# Voltage range of the simple diode formula

For a model Schottky diode with parameters close to those of n-type GaAs, the exponential formula overestimates the current by less than 10 % between about 0.07 and 0.28 V at 300 K. These limits are the crossings of the dark red curve with the dotted line in Fig. 1b. Over this range the current in Fig. 1a grows roughly a thousandfold; the formula is most accurate where the dark red curve in Fig. 1b bottoms out.

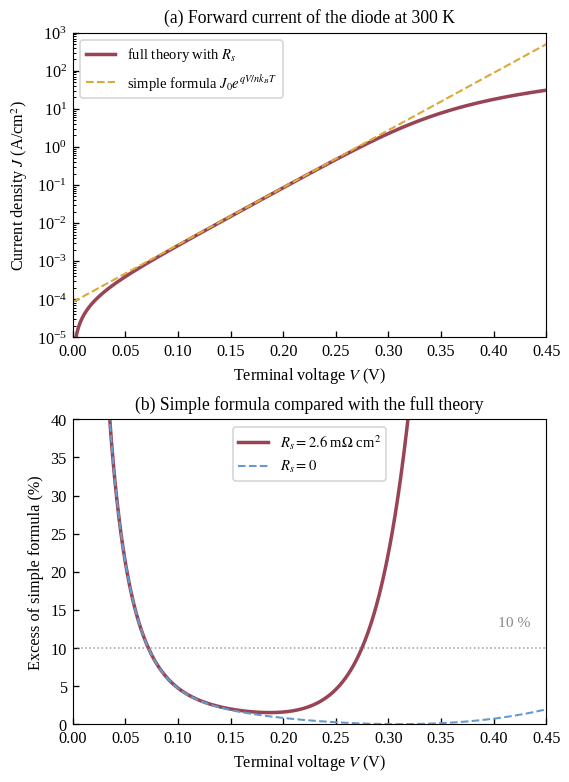

**Figure 1.** (a) Current density $J$ against terminal voltage $V$ from thermionic-emission–diffusion theory with series resistance $R_s$ (solid), and from $J_0e^{qV/nk_BT}$ (dashed), with $J_0$ and $n=1.117$ fixed at a junction voltage of 0.31 V. (b) Excess of the formula over the theory, with and without $R_s$.

The two limits have different origins. At 0.07 V, omitting the reverse current alone gives an excess of $1/(1-e^{-qV/k_BT})-1\approx7\,\%$; holding $n$ constant adds the rest. At the upper limit, $J\approx1$ A/cm², so the resistive drop $JR_s$ is only 2.6 mV. Yet $e^{2.6/28.9}-1\approx9\,\%$, where 28.9 mV is $nk_BT/q$. Without $R_s$, the blue curve shows no such limit up to 0.45 V.